\section*{Question}

Take a model diatomic with two electrons, a nucleus $A$ of charge $1$ and a nucleus $B$ of variable charge $Z>0$, with one $1s$ basis function on each nucleus. For $Z=1$ a symmetric restricted Hartree--Fock (RHF) orbital puts one electron on each atom on average. What happens for $Z\neq1$ when I pull the nuclei infinitely far apart? Does RHF leave a whole number of electrons on each fragment, and if not, what fixes the fraction? I would like to see this derived in two independent ways, with the assumptions of each.

\section*{Answer}

Let $x$ be the weight of the doubly occupied orbital on $A$, let $e_A,e_B$ be the one-electron energies of the two basis functions on their own nuclei, and let $U_A,U_B$ be their on-site repulsions. At infinite separation the RHF energy is
\begin{equation}
E(x)=2x\,e_A+2(1-x)\,e_B+x^2U_A+(1-x)^2U_B .
\label{eq:E}
\end{equation}
Its minimum lies at
\begin{equation}
x_*=\frac{e_B-e_A+U_B}{U_A+U_B}
\label{eq:xstar}
\end{equation}
if this number is between $0$ and $1$, and at the nearer end of that interval otherwise. The fragments hold $2x$ and $2(1-x)$ electrons, which are fractional numbers unless $x$ is $0$, $1/2$ or $1$. At $x=0$ or $1$ the products are a closed-shell two-electron fragment and a bare nucleus.

\subsection*{Model and conventions}

Use atomic units, with energies in hartree. The nuclei are fixed a distance $R$ apart, and the nonrelativistic Hamiltonian is
\begin{equation}
\hat H=\hat h(1)+\hat h(2)+\frac1{r_{12}}+\frac ZR,
\qquad
\hat h=-\frac12\nabla^2-\frac1{r_A}-\frac Z{r_B}.
\end{equation}
The basis consists of normalised $1s$ functions $a$ on $A$ and $b$ on $B$, each of the form $(\zeta^3/\pi)^{1/2}e^{-\zeta r}$. The exponents $\zeta_A,\zeta_B$ are assumed parameters of the model and are held fixed. Two-electron integrals are written $(\mu\nu|\lambda\sigma)$, with $\mu\nu$ belonging to electron 1 and $\lambda\sigma$ to electron 2.

A $1s$ function has kinetic energy $\zeta^2/2$ and $\langle1/r\rangle=\zeta$. By the shell theorem its density produces the repulsive potential
\begin{equation}
V(r)=\frac{1-(1+\zeta r)e^{-2\zeta r}}{r}\le\frac1r .
\label{eq:V}
\end{equation}
Averaging $V$ over the radial density $4\zeta^3r^2e^{-2\zeta r}$ gives $\zeta-3\zeta/8$. For the centre $K=A,B$, with $Z_A=1$ and $Z_B=Z$, the one-centre quantities are therefore
\begin{equation}
e_K=\frac{\zeta_K^2}{2}-Z_K\zeta_K,
\qquad
U_K=\frac{5\zeta_K}{8}>0,
\label{eq:onecentre}
\end{equation}
where $U_A=(aa|aa)$ and $U_B=(bb|bb)$.

Now let $R\to\infty$. The product $ab$ is proportional to $e^{-\zeta_Ar_A-\zeta_Br_B}$ with $r_A+r_B\ge R$, so every integral containing that product for one electron tends to zero, the overlap included. By \eqref{eq:V}, the attraction of each density to the other nucleus is at most $Z/R$ or $1/R$ in magnitude, and $(aa|bb)\le1/R$. These terms and the nuclear repulsion vanish too. What remains is an orthonormal basis with the four integrals $h_{AA}=e_A$, $h_{BB}=e_B$, $U_A$ and $U_B$.

The RHF state is the singlet with both electrons in one real normalised orbital,
\begin{equation}
\phi=c_Aa+c_Bb,\qquad c_A=\sqrt x,\qquad c_B=\pm\sqrt{1-x},\qquad 0\le x\le1 .
\label{eq:phi}
\end{equation}
The mean electron numbers on the fragments are $N_A=2x$ and $N_B=2(1-x)$. Define also
\begin{equation}
\Delta_A=e_A+U_A-e_B,\qquad \Delta_B=e_B+U_B-e_A .
\label{eq:Delta}
\end{equation}
Their sum is $U_A+U_B>0$, so at least one of them is positive.

\subsection*{Route 1: minimising over the two-electron states}

This route diagonalises the two-electron Hamiltonian in the basis and then finds the best state of RHF form. The singlet space is spanned by three orthonormal spatial functions,
\begin{equation}
\Phi_A=a(1)a(2),\qquad
\Phi_C=\frac{a(1)b(2)+b(1)a(2)}{\sqrt2},\qquad
\Phi_B=b(1)b(2),
\end{equation}
which have two, one and no electrons on $A$. In a matrix element of $\hat H$ between two different functions of this set, at least one electron carries the product $ab$, so the element vanishes. The three functions are thus the eigenstates within the basis, with energies
\begin{equation}
E_A=2e_A+U_A,\qquad E_C=e_A+e_B,\qquad E_B=2e_B+U_B .
\label{eq:levels}
\end{equation}
The lowest of them is the full configuration interaction energy $E_{\mathrm{FCI}}$ of the model. Comparison with \eqref{eq:Delta} gives $\Delta_A=E_A-E_C$ and $\Delta_B=E_B-E_C$. Each $\Delta$ is the energy needed to turn the covalent state $\Phi_C$ into the state with both electrons on the named centre.

Multiplying out the RHF product with \eqref{eq:phi} gives
\begin{equation}
\phi(1)\phi(2)=x\,\Phi_A\pm\sqrt{2x(1-x)}\,\Phi_C+(1-x)\,\Phi_B .
\label{eq:expand}
\end{equation}
The energy is the average of the eigenvalues with the squared coefficients as weights,
\begin{equation}
E(x)=x^2E_A+2x(1-x)E_C+(1-x)^2E_B ,
\label{eq:average}
\end{equation}
and the sign in \eqref{eq:phi} drops out. On inserting \eqref{eq:levels}, $e_A$ acquires the coefficient $2x^2+2x(1-x)=2x$ and $e_B$ the coefficient $2x(1-x)+2(1-x)^2=2(1-x)$. This is \eqref{eq:E}.

The three weights add to one, so $E_C$ can be taken out of \eqref{eq:average}. Completing the square then gives
\begin{equation}
\begin{aligned}
E(x)&=E_C+x^2\Delta_A+(1-x)^2\Delta_B\\
&=E_C+\frac{\Delta_A\Delta_B}{\Delta_A+\Delta_B}
+(\Delta_A+\Delta_B)\left(x-\frac{\Delta_B}{\Delta_A+\Delta_B}\right)^2 .
\end{aligned}
\label{eq:square}
\end{equation}
The parabola opens upwards, and its vertex $\Delta_B/(\Delta_A+\Delta_B)$ is the $x_*$ of \eqref{eq:xstar}. The minimum on $0\le x\le1$ is the allowed point nearest the vertex. Since $x_*\le0$ is equivalent to $\Delta_B\le0$, and $x_*\ge1$ to $\Delta_A\le0$,
\begin{equation}
(x,\;E_{\mathrm{RHF}})=
\begin{cases}
(0,\;2e_B+U_B), & \Delta_B\le0,\\[4pt]
\left(x_*,\;e_A+e_B+\dfrac{\Delta_A\Delta_B}{U_A+U_B}\right), & \Delta_A>0,\ \Delta_B>0,\\[10pt]
(1,\;2e_A+U_A), & \Delta_A\le0 .
\end{cases}
\label{eq:cases}
\end{equation}

In the first and last cases a closed-shell state is the lowest of \eqref{eq:levels}, and RHF reproduces it. In the middle case the lowest state is $\Phi_C$, with one electron on each centre. Its weight $2x(1-x)$ in \eqref{eq:expand} cannot exceed $1/2$, so the RHF state has to contain the two closed-shell states as well. The minimum gives more weight to the cheaper of the two, and this imbalance is the fractional charge:
\begin{equation}
N_A-1=\frac{\Delta_B-\Delta_A}{U_A+U_B},
\qquad
E_{\mathrm{RHF}}-E_{\mathrm{FCI}}=\frac{\Delta_A\Delta_B}{U_A+U_B}>0 .
\label{eq:error}
\end{equation}
For $\Delta_A=\Delta_B$ the mean populations are both $1$, while the energy still lies $(U_A+U_B)/4$ above $E_{\mathrm{FCI}}$.

\subsection*{Route 2: solving the Roothaan equations}

This route works with a one-electron eigenvalue problem and finds all its self-consistent solutions. In an orthonormal basis the closed-shell Roothaan equations are $Fc=\varepsilon c$, with
\begin{equation}
F_{\mu\nu}=h_{\mu\nu}+\sum_{\lambda\sigma}P_{\lambda\sigma}
\left[(\mu\nu|\lambda\sigma)-\frac12(\mu\lambda|\nu\sigma)\right],
\qquad P_{\lambda\sigma}=2c_\lambda c_\sigma .
\end{equation}
Among the solutions we select by the aufbau rule: the occupied orbital must belong to the lowest eigenvalue of its own Fock matrix.

The surviving two-electron integrals have all four indices on one centre. In $F_{AA}$ the Coulomb term is $P_{AA}U_A=2xU_A$ and the exchange term is $-xU_A$, and $F_{BB}$ follows in the same way with $1-x$. Every integral in $F_{AB}$ has indices on both centres and vanishes. Hence
\begin{equation}
F=\begin{pmatrix}e_A+xU_A&0\\0&e_B+(1-x)U_B\end{pmatrix},
\label{eq:Fock}
\end{equation}
and the Roothaan equations read
\begin{equation}
\bigl[e_A+xU_A-\varepsilon\bigr]c_A=0,
\qquad
\bigl[e_B+(1-x)U_B-\varepsilon\bigr]c_B=0 .
\label{eq:Roothaan}
\end{equation}
The total energy of a doubly occupied orbital is the sum of its one-electron energy and its Fock expectation value,
\begin{equation}
E=c^{\mathsf T}(h+F)\,c
=x\,(2e_A+xU_A)+(1-x)\bigl[2e_B+(1-x)U_B\bigr],
\label{eq:EF}
\end{equation}
which is again \eqref{eq:E}. Normalisation forbids $c_A=c_B=0$, so \eqref{eq:Roothaan} has three kinds of solution.

\emph{Orbital on $B$.} With $c_A=0$ the first equation is satisfied, and the second gives $\varepsilon=e_B+U_B$. The empty level is $F_{AA}=e_A$. The aufbau rule requires $e_B+U_B\le e_A$, that is, $\Delta_B\le0$. Equation \eqref{eq:EF} gives $E=2e_B+U_B$.

\emph{Orbital on $A$.} With $c_B=0$ the occupied level is $\varepsilon=e_A+U_A$ and the empty level is $e_B$. The aufbau rule requires $\Delta_A\le0$, and the energy is $2e_A+U_A$.

\emph{Orbital on both centres.} If neither coefficient vanishes, both brackets in \eqref{eq:Roothaan} must vanish, so the two fragments must have the same Fock level:
\begin{equation}
e_A+xU_A=\varepsilon=e_B+(1-x)U_B .
\label{eq:equal}
\end{equation}
Collecting the terms in $x$ gives $x(U_A+U_B)=e_B-e_A+U_B$, which is \eqref{eq:xstar}. Both $c_A^2$ and $c_B^2$ must be positive, so this solution exists when $\Delta_A>0$ and $\Delta_B>0$ and not otherwise. The Fock matrix is then $\varepsilon$ times the unit matrix, and the aufbau rule is met. Using $c^{\mathsf T}Fc=\varepsilon=e_A+x_*U_A$ in \eqref{eq:EF},
\begin{equation}
\begin{aligned}
E&=x_*e_A+(1-x_*)e_B+e_A+x_*U_A\\
&=e_A+e_B+x_*\Delta_A
=e_A+e_B+\frac{\Delta_A\Delta_B}{U_A+U_B}.
\end{aligned}
\end{equation}

Because $\Delta_A+\Delta_B>0$, the three conditions exclude one another and cover all parameter values. They reproduce \eqref{eq:cases}. In this route the fraction arises because each fragment's Fock level rises linearly with its own population. The self-consistent weight is the one at which the two levels meet, and if they do not meet inside the interval, the centre with the lower level takes both electrons.

\subsection*{The result for nuclear charges $1$ and $Z$}

Take as the assumed exponents the hydrogenic values $\zeta_A=1$ and $\zeta_B=Z$; the numbers below belong to this model. Equation \eqref{eq:onecentre} gives $e_A=-1/2$, $U_A=5/8$, $e_B=-Z^2/2$ and $U_B=5Z/8$, so
\begin{equation}
\Delta_A=\frac{1+4Z^2}{8},\qquad
\Delta_B=\frac{4+5Z-4Z^2}{8},\qquad
x_*=\frac{4+5Z-4Z^2}{5(1+Z)} .
\end{equation}
Here $\Delta_A$ is positive for every $Z$, so $x=1$ is not reached. The other cost, $\Delta_B$, is positive for $0<Z<Z_c$, where
\begin{equation}
Z_c=\frac{5+\sqrt{89}}{8}\approx 1.804 .
\end{equation}
In that range the net charge of fragment $A$ is
\begin{equation}
q_A=1-2x_*=\frac{(Z-1)(8Z+3)}{5(1+Z)} .
\end{equation}
It is negative for $Z<1$, zero at $Z=1$ and positive for $1<Z<Z_c$, whereas the full configuration interaction ground state has a neutral $A$ throughout the range. For $Z\ge Z_c$ RHF gives $x=0$: a bare proton and a closed two-electron shell on $B$. The table lists values from \eqref{eq:levels} and \eqref{eq:cases}, with energies in hartree.

\begin{center}
\begin{tabular}{cccccc}
\hline
$Z$ & $x_*$ & $x$ & $q_A$ & $E_{\mathrm{RHF}}$ & $E_{\mathrm{FCI}}$\\
\hline
$0.5$ & $0.733$ & $0.733$ & $-0.467$ & $-0.4417$ & $-0.6250$\\
$1$ & $0.500$ & $0.500$ & $0$ & $-0.6875$ & $-1.0000$\\
$1.25$ & $0.356$ & $0.356$ & $0.289$ & $-0.9590$ & $-1.2812$\\
$1.5$ & $0.200$ & $0.200$ & $0.600$ & $-1.3750$ & $-1.6250$\\
$1.75$ & $0.036$ & $0.036$ & $0.927$ & $-1.9710$ & $-2.0312$\\
$3$ & $-0.850$ & $0$ & $1.000$ & $-7.1250$ & $-7.1250$\\
\hline
\end{tabular}
\end{center}

At $Z=1.5$, for example, the fragments hold $0.40$ and $1.60$ electrons. Both sides of \eqref{eq:equal} equal $-0.375$ hartree, and the energy excess \eqref{eq:error} is $0.250$ hartree.

The RHF charge of fragment $A$ rises continuously through fractional values, whereas the full configuration interaction charge stays at zero and then jumps by one whole unit at $Z_c\approx 1.804$. The figure shows both against $Z$ at infinite separation, with $\zeta_A=1$ and $\zeta_B=Z$. Below $Z_c$ the curves cross only at the symmetric point $Z=1$; above it they coincide at $q_A=1$, with both electrons on $B$.

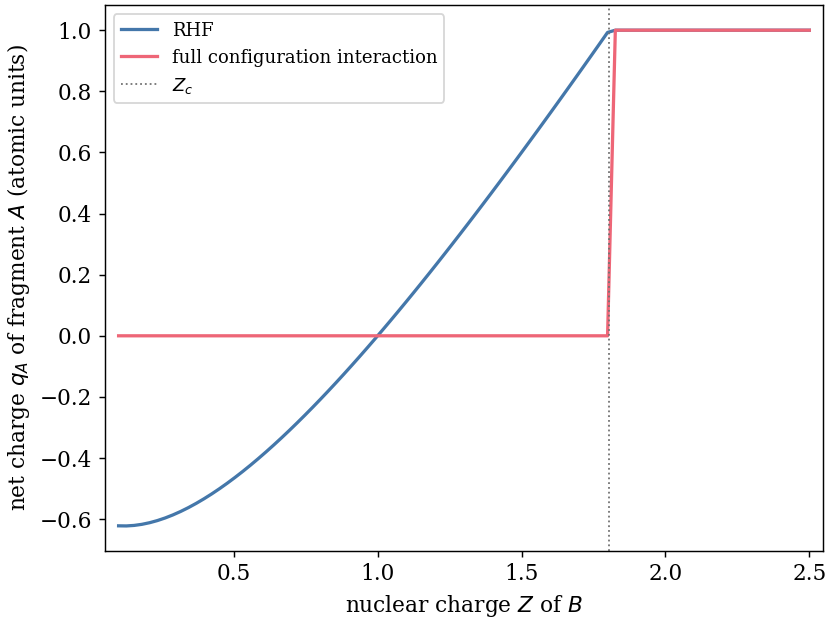

\subsection*{What each route assumes}

\emph{Both routes} take fixed nuclei, two electrons in one real spatial orbital, and one basis function per centre. The exponents are fixed, which makes $e_K$ and $U_K$ independent of $x$ and the energy quadratic in $x$. Both use the limit $R\to\infty$ to remove the two-centre integrals, and both use $U_A+U_B>0$. The $1s$ form serves to establish that limit and to evaluate $e_K$ and $U_K$; the algebra leading to \eqref{eq:cases} holds for any values of these four integrals with a positive sum $U_A+U_B$.

\emph{Route 1} defines the RHF solution as the state of lowest energy among the products $\phi(1)\phi(2)$. It needs the two-electron Hamiltonian to be diagonal in $\Phi_A,\Phi_C,\Phi_B$, and it uses no orbital energy and no occupation rule. It proves that \eqref{eq:cases} is the global RHF minimum in the basis, and it supplies $E_{\mathrm{FCI}}$ for comparison.

\emph{Route 2} takes the Roothaan equations and the energy formula \eqref{eq:EF} as given, and needs no two-electron eigenstates. Those equations express stationarity, so the aufbau rule enters as a separate premise to choose among their solutions. Its agreement with Route 1 follows by putting $x=\sin^2\theta$ in \eqref{eq:E} and comparing with \eqref{eq:Fock}:
\begin{equation}
\frac{dE}{d\theta}=2\,(F_{AA}-F_{BB})\sin2\theta,
\qquad
\left.\frac{d^2E}{d\theta^2}\right|_{\theta=0}=-4\Delta_B,
\qquad
\left.\frac{d^2E}{d\theta^2}\right|_{\theta=\pi/2}=-4\Delta_A .
\end{equation}
The factor $\sin2\theta$ makes both closed-shell states stationary for all parameter values. Each is a maximum along $\theta$ when its $\Delta$ is positive, which is the condition under which the aufbau rule rejects it. When both are rejected, the remaining stationary weight is the one with $F_{AA}=F_{BB}$, and it is the minimum $x_*$ of Route 1.